**The statement.** An SRAM array forms $y=\sum_n x_n w_n$ from inputs of $B_x$ bits and weights of $B_w$ bits. For each input bit $i$ and weight bit $j$, counted from 0, it reads one column sum $S_{ij}=\sum_n x_{n,i}w_{n,j}$ of one-bit products. The operands are held fixed. If the read errors $e_{ij}$ are independent and each has variance $v$, the error $E$ of $y$ obeys

$$\operatorname{Var}E=v\,\frac{(4^{B_x}-1)(4^{B_w}-1)}{9},$$

for unsigned and two's-complement numbers alike. The noise gain is $G=\operatorname{Var}E/v$, a ratio of variances; the standard deviation grows by $\sqrt G$.

**Margin: where the sign goes.** Let $a_i=2^i$ and $b_j=2^j$ be the place values. In two's complement the top one of each set changes sign. Shifting and adding gives $y=\sum_{ij}a_ib_jS_{ij}$, hence $E=\sum_{ij}a_ib_je_{ij}$. Independence removes the covariances:

$$\operatorname{Var}E=v\sum_i a_i^2\sum_j b_j^2 .$$

The squares do not see the sign. Each sum is geometric, $\sum_{i=0}^{B-1}4^i=(4^B-1)/3$, and the two thirds make the 9.

**Margin: a model small enough to count.** Take $B_x=2$, $B_w=6$, one cell per column sum, and errors $e_{ij}=\pm\delta$ with equal probability. Two levels are the fewest that give a nonzero variance, here $v=\delta^2$.

For one input bit, combine the six weight slices into $u_i=\sum_j b_je_{ij}/\delta$. Write each sign as $2k_j-1$ with $k_j=0$ or $1$. For unsigned weights, with $k=\sum_j 2^jk_j$ and $M=2^6$,

$$u_i=2k-(M-1),\qquad k=0,\dots,M-1 .$$

Each of the 64 values belongs to one sign pattern, so all are equally likely. In two's complement, replacing $k_5$ by $1-k_5$ restores the same list. The mean is zero and

$$\operatorname{Var}u_i=\frac1M\sum_{k=0}^{M-1}(2k-M+1)^2=\frac{M^2-1}{3}.$$

The two input bits give $E/\delta=u_0\pm2u_1$, with the minus sign for two's-complement inputs. Since $u_0$ and $u_1$ are independent,

$$G=(1+4)\,\frac{M^2-1}{3}=\frac{(4^2-1)(4^6-1)}{9}.$$

Counting patterns and the general statement both give $G=$ 6825.

**Margin: from millivolts to output.** Assume a bit-line step of 5 mV per count and a read error of ±2 mV, passed on without rounding. Then $\delta=$ 0.40 counts and $v=$ 0.16 counts². The standard deviation of $y$ is $\delta\sqrt G=$ 33.0 units of $y$. The top slice, $i=1$, $j=5$, alone supplies a fraction 0.600 of the variance.

**Margin: what "independent" carries.** Suppose instead that all slices share one random error $e$ of variance $v$. Then $E=e\sum_i a_i\sum_j b_j$, and the signs no longer disappear:

| Number format of both operands | Sum of $B$ place values | Gain with a shared error |
|---|---|---|
| unsigned | $2^B-1$ | 35721 |
| two's complement | $-1$ | 1 |

The equality of the two formats therefore rests on the vanishing covariances. A constant offset $e$ in every slice follows the same sums: it shifts $y$ by $e(2^{B_x}-1)(2^{B_w}-1)$ for unsigned operands and by $e$ in two's complement, while leaving the variance unchanged.

The noise gain $G=\operatorname{Var}E/v$ is plotted on a logarithmic scale against the weight width $B_w$, with the input width fixed at $B_x=$ 2; the lines join the values at whole numbers of bits. With independent errors a single curve serves both number formats. A shared error separates them: the unsigned gain lies above that curve, while the two's-complement gain stays at 1 for every width.

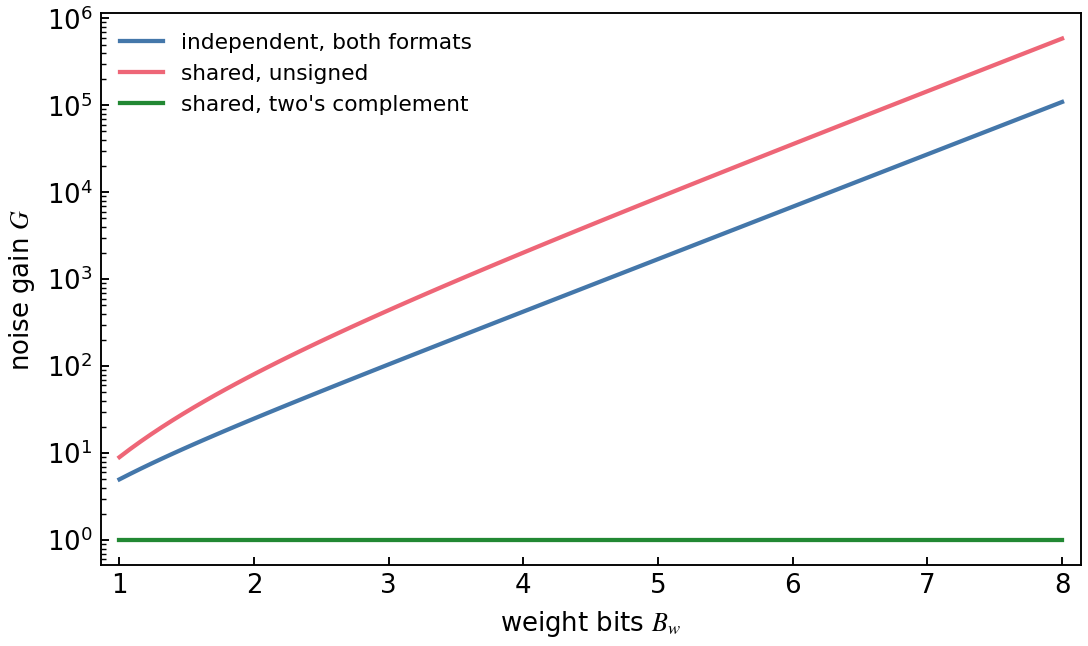

